# Elastic constants of icosahedral quasicrystals

Symmetry reduces the harmonic elastic energy of an icosahedral quasicrystal to five constants, and these constants fix the thermal diffuse scattering around its Bragg peaks. At each **Predict**, work out the next step before reading on.

## 1. Premises

Let $\tau=(1+\sqrt5)/2$, so that $\tau^2=\tau+1$. Six vectors along the fivefold axes of an icosahedron are

$$\begin{aligned}\mathbf e_1&=(1,0,\tau),&\mathbf e_2&=(\tau,1,0),&\mathbf e_3&=(0,\tau,1),\\ \mathbf e_4&=(-1,0,\tau),&\mathbf e_5&=(0,-\tau,1),&\mathbf e_6&=(\tau,-1,0).\end{aligned}$$

The results hold under five premises.

1. The undistorted density is $\rho(\mathbf r)=\sum_{\mathbf Q}\rho_{\mathbf Q}e^{i\mathbf Q\cdot\mathbf r}$, with $\mathbf Q=q_0\sum_a h_a\mathbf e_a$, integers $h_a$ and a fixed wave number $q_0$. Its point symmetry is icosahedral.
2. The uniform change $\rho_{\mathbf Q}\to\rho_{\mathbf Q}e^{-i\phi_{\mathbf Q}}$ costs no free energy if the phases are additive, $\phi_{\mathbf Q+\mathbf Q'}=\phi_{\mathbf Q}+\phi_{\mathbf Q'}$.
3. For slowly varying phases, the free-energy density $f$ is a quadratic form in their first gradients. It is unchanged by point-group operations and by adding an infinitesimal rigid rotation. The undistorted state is stable.
4. All phases fluctuate classically in equilibrium at temperature $T$, in a periodic box of volume $V$ with a short-wavelength cutoff.
5. Scattering is kinematic: the intensity is the squared modulus of the Fourier transform of the density. Near a peak $\mathbf Q$ we keep that peak's term and work to first order in the correlation function of its phase.

Vectors are columns, $\mathbb 1$ is the unit matrix, and $X:Y=\sum_{ij}X_{ij}Y_{ij}$.

## 2. Phonon and phason fields

The icosahedral rotation group $I$ has sixty elements. It is generated by the threefold rotation $P:(x,y,z)\mapsto(z,x,y)$ and the fivefold rotation

$$R=\frac12\begin{pmatrix}1&-\tau&\tau-1\\ \tau&\tau-1&-1\\ \tau-1&1&\tau\end{pmatrix}.$$

$R$ fixes $\mathbf e_1$ and cycles $\mathbf e_2\to\mathbf e_3\to\dots\to\mathbf e_6\to\mathbf e_2$, while $P$ permutes the six vectors up to sign.

Every entry of these vectors and matrices has the form $p+p'\sqrt5$ with rational $p,p'$. Let a bar denote the replacement $\sqrt5\to-\sqrt5$, which sends $\tau$ to $1-\tau$ and respects sums and products. Each peak then has a partner

$$\mathbf Q_\perp=q_0\sum_a h_a\bar{\mathbf e}_a .$$

Using the same $q_0$ in both vectors is a convention, and it fixes the scale of the phason constants below.

Define unit vectors $\mathbf n_a=\mathbf e_a/|\mathbf e_a|$ and $\mathbf m_a=\bar{\mathbf e}_a/|\bar{\mathbf e}_a|$. Since $|\mathbf e_a|^2=\sqrt5\,\tau$ and $\mathbf e_a\cdot\mathbf e_b=\pm\tau$ for $a\ne b$, and since the bar reverses $\sqrt5$,

$$\mathbf n_a\cdot\mathbf n_b=-\,\mathbf m_a\cdot\mathbf m_b=\pm\frac1{\sqrt5}\qquad(a\neq b).\tag{1}$$

The six rows $(\mathbf n_a^T,\mathbf m_a^T)/\sqrt2$ therefore form an orthogonal $6\times6$ matrix. Its columns are orthonormal too, which gives

$$\sum_a\mathbf n_a\mathbf n_a^T=\sum_a\mathbf m_a\mathbf m_a^T=2\,\mathbb 1,\qquad\sum_a\mathbf n_a\mathbf m_a^T=0.\tag{2}$$

**Predict.** How many independent phases does premise 2 allow, and how many of them are translations?

An additive phase is fixed by its values on the six basis vectors. The six pairs $(\mathbf e_a,\bar{\mathbf e}_a)$ are linearly independent by (1), so any six values can be written in one way as

$$\phi_{\mathbf Q}=\mathbf Q\cdot\mathbf u+\mathbf Q_\perp\cdot\mathbf w.\tag{3}$$

The three components of the **phonon field** $\mathbf u$ translate the density, $\rho(\mathbf r)\to\rho(\mathbf r-\mathbf u)$. The other three form the **phason field** $\mathbf w$.

**Predict.** Does $\mathbf w$ rotate with the same matrix as $\mathbf u$?

It does not. If $\mathbf Q\to g\mathbf Q$ for $g$ in $I$, then $\mathbf Q_\perp\to\bar g\mathbf Q_\perp$. Barring $g^Tg=\mathbb 1$ shows that $\bar g$ is orthogonal, so (3) is preserved by $\mathbf u\to g\mathbf u$ and $\mathbf w\to\bar g\mathbf w$. The trace of $R$ is $\tau$ and that of $\bar R$ is $1-\tau$. The two representations are therefore inequivalent: $\mathbf u$ belongs to $T_1$ and $\mathbf w$ to $T_2$.

## 3. The strains and their symmetry species

The antisymmetric part of $\partial_ju_i$ is an infinitesimal rigid rotation and drops out of $f$ by premise 3. Define the phonon and phason strains

$$\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i),\qquad W_{ij}=\partial_jw_i .$$

They transform as $\varepsilon\to g\varepsilon g^T$ and $W\to\bar gWg^T$. Inversion reverses $\mathbf u$, $\mathbf w$ and the gradient, so it leaves both strains unchanged. The full group $I_h$ thus has the same invariants as $I$.

**Predict.** Can some part of $W$ also be removed as a rigid rotation?

By (3), a uniform $W$ shifts each wave vector by $-W^T\mathbf Q_\perp$. A rotation shifts it by $\Omega\mathbf Q$, with one matrix $\Omega$ for all peaks. Suppose that $-W^T\bar{\mathbf e}_a=\Omega\mathbf e_a$ for every $a$. Multiply on the right by $\bar{\mathbf e}_a^T$ and sum. By (2) the right side vanishes and the left side is a nonzero multiple of $W^T$, so $W=0$. All nine components of $W$ must be kept.

The strain $\varepsilon$ carries the symmetric square of $T_1$, and $W$ carries $T_1\otimes T_2$. Their characters are

$$\chi_\varepsilon(g)=\tfrac12\left[\chi_{T_1}(g)^2+\chi_{T_1}(g^2)\right],\qquad\chi_W(g)=\chi_{T_1}(g)\,\chi_{T_2}(g).$$

For a fivefold rotation these are $\tfrac12(\tau^2+1-\tau)=1$ and $\tau(1-\tau)=-1$. The character table of $I$, extended by the two strains, reads:

| | $E$ | $12C_5$ | $12C_5^2$ | $20C_3$ | $15C_2$ |
|---|---|---|---|---|---|
| $A$ | 1 | 1 | 1 | 1 | 1 |
| $T_1$ | 3 | $\tau$ | $1-\tau$ | 0 | −1 |
| $T_2$ | 3 | $1-\tau$ | $\tau$ | 0 | −1 |
| $G$ | 4 | −1 | −1 | 1 | 0 |
| $H$ | 5 | 0 | 0 | −1 | 1 |
| $\varepsilon$ | 6 | 1 | 1 | 0 | 2 |
| $W$ | 9 | −1 | −1 | 0 | 1 |

**Predict.** Which rows add up to the last two, and how many quadratic invariants follow?

Adding rows gives

$$\varepsilon:\ A\oplus H,\qquad W:\ G\oplus H,\tag{4}$$

and the decomposition is unique because irreducible characters are linearly independent. All these representations are real and remain irreducible over the complex numbers. By Schur's lemma there is then one invariant scalar product between two copies of the same species, and none between different species. A species that occurs $p$ times contributes $p(p+1)/2$ quadratic invariants.

Here $A$ and $G$ occur once and $H$ occurs twice, so the count is $1+1+3=5$. Two invariants contain $\varepsilon$ alone, two contain $W$ alone, and one couples the two copies of $H$.

## 4. Constructing the five invariants

To write the coupling we need coordinates that transform identically on both copies of $H$.

**Predict.** A rotation may send $\mathbf n_a$ to $-\mathbf n_b$. Which matrices built from $\mathbf n_a$ and $\mathbf m_a$ are permuted without signs?

If $g\mathbf e_a=-\mathbf e_b$, then $\bar g\bar{\mathbf e}_a=-\bar{\mathbf e}_b$, so the sign cancels in a product of two such vectors. Take

$$N_a=\frac{\sqrt5}{2}\left(\mathbf n_a\mathbf n_a^T-\tfrac13\mathbb 1\right),\qquad M_a=\sqrt{\frac56}\;\mathbf m_a\mathbf n_a^T .$$

Both sets sum to zero by (2). Their scalar products are

$$N_a:N_b=\tfrac54\left[(\mathbf n_a\cdot\mathbf n_b)^2-\tfrac13\right],\qquad M_a:M_b=\tfrac56(\mathbf m_a\cdot\mathbf m_b)(\mathbf n_a\cdot\mathbf n_b).$$

By (1), both equal $5/6$ for $a=b$ and $-1/6$ otherwise:

$$N_a:N_b=M_a:M_b=\delta_{ab}-\tfrac16 .\tag{5}$$

This matrix is the projector onto lists of six numbers with zero sum, and its rank is five. Each set therefore spans a five-dimensional invariant subspace, which by (4) is $H$. The $N_a$ span the traceless strains $\varepsilon'=\varepsilon-\tfrac13(\operatorname{tr}\varepsilon)\mathbb 1$. The $M_a$ span a part $W_H$ of the phason strain, whose orthogonal remainder $W_G=W-W_H$ belongs to $G$.

Define the coordinates

$$s_a=N_a:\varepsilon,\qquad t_a=M_a:W .$$

Write $W_H=\sum_ac_aM_a$ with $\sum_ac_a=0$. Equation (5) gives $t_a=c_a$ and $W_H:W_H=\sum_at_a^2$. The same argument gives $\varepsilon':\varepsilon'=\sum_as_a^2$. Every rotation applies the same permutation to the $s_a$ and the $t_a$, so $\sum_as_at_a$ is the coupling invariant. The energy is

$$\boxed{f=\frac\lambda2(\operatorname{tr}\varepsilon)^2+\mu\,\varepsilon:\varepsilon+\frac{K_1}2W_G:W_G+\frac{K_2}2W_H:W_H+K_3\sum_as_at_a}\tag{6}$$

In this convention $K_1$ and $K_2$ are the stiffnesses of the $G$ and $H$ phason strains, and $K_3$ is the coupling. The terms with the Lamé constants $\lambda$ and $\mu$ are unchanged by an arbitrary rotation of $\varepsilon$. At $W=0$ the solid is thus elastically isotropic.

**Predict.** How large can $K_3$ be if every nonzero strain is to cost energy?

Separate the trace of $\varepsilon$ in (6):

$$f=\tfrac12\left(\lambda+\tfrac23\mu\right)(\operatorname{tr}\varepsilon)^2+\tfrac12K_1W_G:W_G+\sum_a\left(\mu s_a^2+K_3s_at_a+\tfrac12K_2t_a^2\right).$$

The three parts involve independent variables. The last bracket equals $\mu(s_a+K_3t_a/2\mu)^2+\tfrac12(K_2-K_3^2/2\mu)t_a^2$. Hence $f$ is positive definite when

$$3\lambda+2\mu>0,\qquad\mu>0,\qquad K_1>0,\qquad K_2>\frac{K_3^2}{2\mu},\tag{7}$$

and we take these inequalities as the meaning of stability in premise 3.

## 5. Thermal fluctuations

Collect the fields in a six-component vector $U=(\mathbf u,\mathbf w)$ and expand it as $U(\mathbf r)=\sum_{\mathbf k\neq0}U_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, with $U_{-\mathbf k}=U_{\mathbf k}^*$. For one wave,

$$\varepsilon=\tfrac i2(\mathbf u\mathbf k^T+\mathbf k\mathbf u^T),\qquad W=i\,\mathbf w\mathbf k^T,\qquad t_a=i\sqrt{\tfrac56}\,(\mathbf m_a\cdot\mathbf w)(\mathbf n_a\cdot\mathbf k).$$

Insert these in (6), using $W_G:W_G=W:W-\sum_at_a^2$. The trace term of $s_a$ drops out of the coupling because $\sum_at_a=0$. Integration over the box pairs $\mathbf k$ with $-\mathbf k$ and gives the free energy

$$F=\frac V2\sum_{\mathbf k}U_{\mathbf k}^\dagger C(\mathbf k)U_{\mathbf k},\qquad C=\begin{pmatrix}C_{uu}&C_{uw}\\C_{uw}^T&C_{ww}\end{pmatrix},$$

with

$$\begin{aligned}C_{uu}&=\mu k^2\mathbb 1+(\lambda+\mu)\mathbf k\mathbf k^T,\\ C_{ww}&=K_1k^2\mathbb 1+\tfrac56(K_2-K_1)\sum_a(\mathbf n_a\cdot\mathbf k)^2\,\mathbf m_a\mathbf m_a^T,\\ C_{uw}&=\frac{5K_3}{2\sqrt6}\sum_a(\mathbf n_a\cdot\mathbf k)^2\,\mathbf n_a\mathbf m_a^T.\end{aligned}\tag{8}$$

The block $C_{uu}$ has the longitudinal eigenvalue $(\lambda+2\mu)k^2$ and the twofold transverse eigenvalue $\mu k^2$. With $\mathbf w$ held fixed and mass density $\rho_m$, Newton's law gives sound speeds $\sqrt{(\lambda+2\mu)/\rho_m}$ and $\sqrt{\mu/\rho_m}$ in every direction.

**Predict.** How does the mean square amplitude of a wave depend on $k$?

A nonzero wave has nonzero strain, so (7) makes $C$ positive definite. Write $U_{\mathbf k}=X+iY$ with real $X,Y$. The pair $\pm\mathbf k$ contributes $V(X^TCX+Y^TCY)$ to $F$. By equipartition, $X$ and $Y$ are independent Gaussian vectors, each with covariance $\tfrac12(k_BT/V)\,C^{-1}$, where $k_B$ is Boltzmann's constant. Adding the two gives

$$\langle U_{\mathbf k}U_{\mathbf k}^\dagger\rangle=\frac{k_BT}{V}\,C(\mathbf k)^{-1}.\tag{9}$$

Every entry of $C$ is quadratic in $\mathbf k$, so along a fixed direction the mean square falls as $1/k^2$.

## 6. Diffuse scattering

By premise 5, the amplitude at wave vector $\mathbf Q+\mathbf k$ is $\rho_{\mathbf Q}\int e^{-i\mathbf k\cdot\mathbf r}e^{-i\phi(\mathbf r)}\,d^3r$, with $\phi$ given by (3). Let $\Gamma(\mathbf r-\mathbf r')=\langle\phi(\mathbf r)\phi(\mathbf r')\rangle$. A Gaussian variable $x$ of zero mean obeys $\langle e^{-ix}\rangle=e^{-\langle x^2\rangle/2}$. With $x=\phi(\mathbf r)-\phi(\mathbf r')$, the mean intensity becomes

$$\mathcal I=|\rho_{\mathbf Q}|^2e^{-\Gamma(0)}\,V\int e^{-i\mathbf k\cdot\mathbf r}\,e^{\Gamma(\mathbf r)}\,d^3r .$$

**Predict.** What do the two terms of $e^{\Gamma}\approx1+\Gamma$ produce?

The first gives the Bragg intensity $\mathcal I_B=V^2|\rho_{\mathbf Q}|^2e^{-\Gamma(0)}$ at $\mathbf k=0$. Since $\Gamma(\mathbf r)=\sum_{\mathbf k}\langle|\phi_{\mathbf k}|^2\rangle e^{i\mathbf k\cdot\mathbf r}$, the second gives the diffuse intensity $\mathcal I_1=\mathcal I_B\langle|\phi_{\mathbf k}|^2\rangle$. Define $D=V\mathcal I_1/\mathcal I_B$, which has the dimension of a volume. Equations (3) and (9) give

$$\boxed{D(\mathbf k)=k_BT\begin{pmatrix}\mathbf Q\\\mathbf Q_\perp\end{pmatrix}^{T}C(\mathbf k)^{-1}\begin{pmatrix}\mathbf Q\\\mathbf Q_\perp\end{pmatrix}}\tag{10}$$

The phason block of $C^{-1}$ contributes $k_BT\,Q_\perp^2/k^2$ times a function of the directions of $\mathbf k$ and $\mathbf Q_\perp$. The phonon block contributes a term in $Q^2/k^2$, and the off-diagonal blocks a term in $QQ_\perp/k^2$.

To see all three, take $\mathbf k=k\mathbf n_1$ along a fivefold axis. Then $(\mathbf n_a\cdot\mathbf k)^2=k^2(\tfrac15+\tfrac45\delta_{a1})$, and (2) reduces (8) to

$$C_{ww}=\frac{k^2}3\left[(2K_1+K_2)\mathbb 1+2(K_2-K_1)\mathbf m_1\mathbf m_1^T\right],\qquad C_{uw}=\kappa k^2\,\mathbf n_1\mathbf m_1^T,$$

where $\kappa=\sqrt{2/3}\,K_3$. The components $\mathbf n_1\cdot\mathbf u$ and $\mathbf m_1\cdot\mathbf w$ form a closed $2\times2$ block, with diagonal entries $(\lambda+2\mu)k^2$ and $K_2k^2$ and off-diagonal entry $\kappa k^2$. For a peak with $\mathbf Q=Q\mathbf n_1$ and $\mathbf Q_\perp=Q_\perp\mathbf m_1$, inverting this block gives

$$D=\frac{k_BT}{k^2}\,\frac{K_2Q^2-2\kappa QQ_\perp+(\lambda+2\mu)Q_\perp^2}{(\lambda+2\mu)K_2-\kappa^2}.$$

The coupling thus creates the mixed term and also changes the coefficients of $Q^2$ and $Q_\perp^2$.

## 7. Dodecagonal symmetry

Keep premises 2 to 5, but take a solid that is periodic along $z$, with a twelvefold axis along $z$ and a mirror $y\to-y$. Write vectors in the $xy$ plane as complex numbers and let $\zeta=e^{i\pi/6}$. The peaks with $Q_z=0$ and their partners are

$$Q_x+iQ_y=q_0\sum_{j=0}^3h_j\zeta^j,\qquad Q_{\perp x}+iQ_{\perp y}=q_0\sum_{j=0}^3h_j\zeta^{5j}.$$

Four integers suffice because $\zeta^4=\zeta^2-1$. The number $\zeta^5$ obeys the same relation, so $\zeta\to\zeta^5$ respects sums and products and takes over the role of the bar. In (3), $\mathbf w$ now has two components.

A rotation by $\pi/6$ multiplies $u_x+iu_y$ and $\partial_x+i\partial_y$ by $\zeta$, and $w_x+iw_y$ by $\zeta^5$. Give a quantity the index $\ell$ if it is multiplied by $\zeta^\ell$; its complex conjugate has index $-\ell$. Indices add in products, and a product is invariant under the rotation when their sum is a multiple of twelve.

| Strain component | $\ell$ |
|---|---|
| $\varepsilon_{xx}+\varepsilon_{yy}$ and $\varepsilon_{zz}$ | 0 |
| $\varepsilon_{xz}+i\varepsilon_{yz}$ | 1 |
| $\varepsilon_{xx}-\varepsilon_{yy}+2i\varepsilon_{xy}$ | 2 |
| $c=(\partial_x-i\partial_y)(w_x+iw_y)$ | 4 |
| $d=\partial_z(w_x+iw_y)$ | 5 |
| $b_1+ib_2=(\partial_x+i\partial_y)(w_x+iw_y)$ | 6 |

**Predict.** Can a phonon strain times a phason strain be invariant?

Adding one of $0,\pm1,\pm2$ to one of $\pm4,\pm5,\pm6$ gives a magnitude between two and eight, which is no multiple of twelve. **The coupling vanishes**, so $C_{uw}=0$ and (10) has no mixed term.

The real quantities $b_1=W_{xx}-W_{yy}$ and $b_2=W_{xy}+W_{yx}$ both change sign under the rotation. The mirror keeps $b_1$ and reverses $b_2$, which excludes $b_1b_2$. The phason energy is therefore

$$f_w=\tfrac12\left(L_1b_1^2+L_2b_2^2+L_3|c|^2+L_4|d|^2\right),$$

with four constants that are positive by stability.

Now take $\mathbf k=k(\cos\theta,\sin\theta,0)$, so that $d=\varepsilon_{zz}=0$. The component $u_z$ appears in the strain of index 1, which couples to no other strain, and it is absent from (3) for $Q_z=0$. The in-plane strains of index 0 and 2 give two invariants. These can be written as the $\lambda$ and $\mu$ terms of (6), so the in-plane $C_{uu}$ keeps its form in (8).

For the phason wave, $b_1=ik\,\mathbf v_1\cdot\mathbf w$ and $b_2=ik\,\mathbf v_2\cdot\mathbf w$, with the orthonormal vectors $\mathbf v_1=(\cos\theta,-\sin\theta)$ and $\mathbf v_2=(\sin\theta,\cos\theta)$. The real and imaginary parts of $c$ are the divergence and the curl of $\mathbf w$, which together contribute $k^2|\mathbf w|^2$. Hence

$$C_{ww}=k^2\left[(L_1+L_3)\mathbf v_1\mathbf v_1^T+(L_2+L_3)\mathbf v_2\mathbf v_2^T\right].$$

Both blocks are now diagonal in known bases. Let $\alpha$ and $\beta$ be the polar angles of $\mathbf Q$ and $\mathbf Q_\perp$, and $Q$ and $Q_\perp$ their lengths. Equation (10) becomes $D=D_u+D_w$, with

$$\begin{aligned}D_u&=\frac{k_BT\,Q^2}{k^2}\left[\frac{\cos^2(\theta-\alpha)}{\lambda+2\mu}+\frac{\sin^2(\theta-\alpha)}{\mu}\right],\\ D_w&=\frac{k_BT\,Q_\perp^2}{k^2}\left[\frac{\cos^2(\theta+\beta)}{L_1+L_3}+\frac{\sin^2(\theta+\beta)}{L_2+L_3}\right].\end{aligned}\tag{11}$$

## 8. Numerical illustration

Take a model dodecagonal solid with these assumed parameters: $q_0$ = 10 nm⁻¹, $\lambda$ = 60 GPa, $\mu$ = 50 GPa, $L_1$ = 1.5 GPa, $L_2$ = 0.3 GPa and $L_3$ = 0.5 GPa. The results are those of this model. Evaluate (11) at $T$ = 600 K and $k$ = 0.1 nm⁻¹.

Choose three peaks on the $x$ axis. Since $2\zeta-\zeta^3=\sqrt3$ turns into $-\sqrt3$ under $\zeta\to\zeta^5$, the indices $(1,0,0,0)$, $(1,2,0,-1)$ and $(2,2,0,-1)$ give $Q_x/q_0=1,\ 1+\sqrt3,\ 2+\sqrt3$ and $Q_{\perp x}/q_0=1,\ 1-\sqrt3,\ 2-\sqrt3$. In each case $\alpha=0$ and $\beta$ is $0$ or $\pi$, so the brackets in (11) are the same for all three peaks.

**Predict.** As $Q$ grows along this sequence, does the phason term grow with it?

It falls, because it is proportional to $Q_\perp^2$. In the table, wave numbers are in nm⁻¹ and $D_u$, $D_w$ in nm³.

| Indices | $Q$ | $Q_\perp$ | $D_u$, $\theta=0$ | $D_w$, $\theta=0$ | $D_u$, $\theta=\pi/2$ | $D_w$, $\theta=\pi/2$ |
|---|---|---|---|---|---|---|
| $(1,0,0,0)$ | 10 | 10 | 0.518 | 41.4 | 1.66 | 104 |
| $(1,2,0,-1)$ | 27.3 | 7.32 | 3.86 | 22.2 | 12.4 | 55.5 |
| $(2,2,0,-1)$ | 37.3 | 2.68 | 7.21 | 2.97 | 23.1 | 7.43 |

By (11), the phason term exceeds the phonon term along $\theta=0$ when $Q_\perp/Q$ exceeds $\sqrt{(L_1+L_3)/(\lambda+2\mu)}$ = 0.112. Along $\theta=\pi/2$ the threshold is $\sqrt{(L_2+L_3)/\mu}$ = 0.126. The three peaks have $Q_\perp/Q$ = 1, 0.268 and 0.0718. In both directions the phason term is therefore the larger one at the first two peaks, and the phonon term at the third. Both terms carry the factor $k_BT/k^2$, so at fixed elastic constants this ordering is independent of $T$ and $k$.

The scaled diffuse intensity $D/Q^2$ from (11) is plotted against $Q_\perp/Q$ for peaks on the $x$ axis, along both directions, at $T$ = 600 K and $k$ = 0.1 nm⁻¹. Each curve is flat where the phonon term dominates, bends at the threshold where $D_w=D_u$, and then rises as $(Q_\perp/Q)^2$ with the phason term. The peak $(2,2,0,-1)$ lies to the left of both thresholds, while $(1,2,0,-1)$ and, farthest to the right, $(1,0,0,0)$ lie on the rising branches.

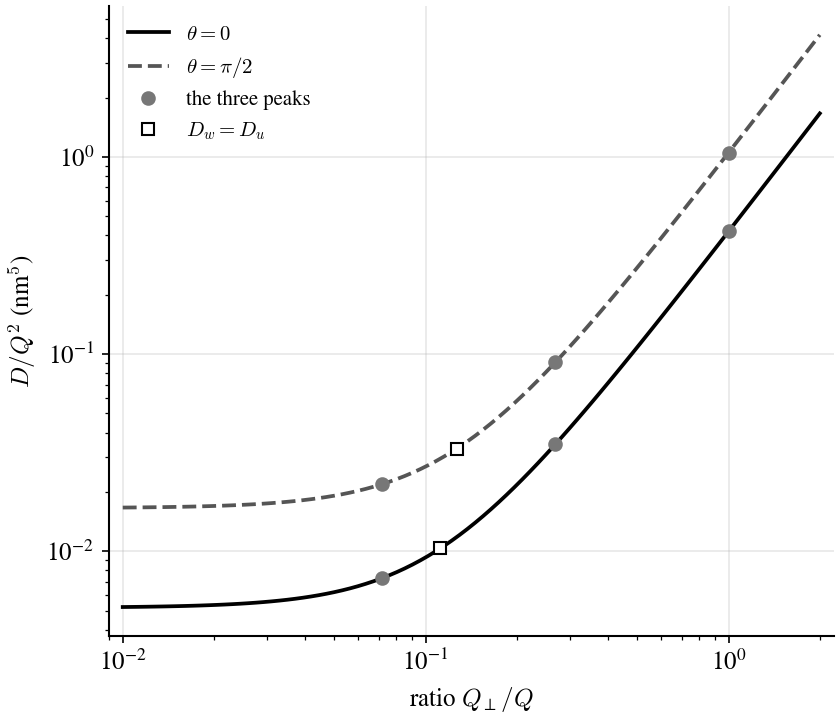

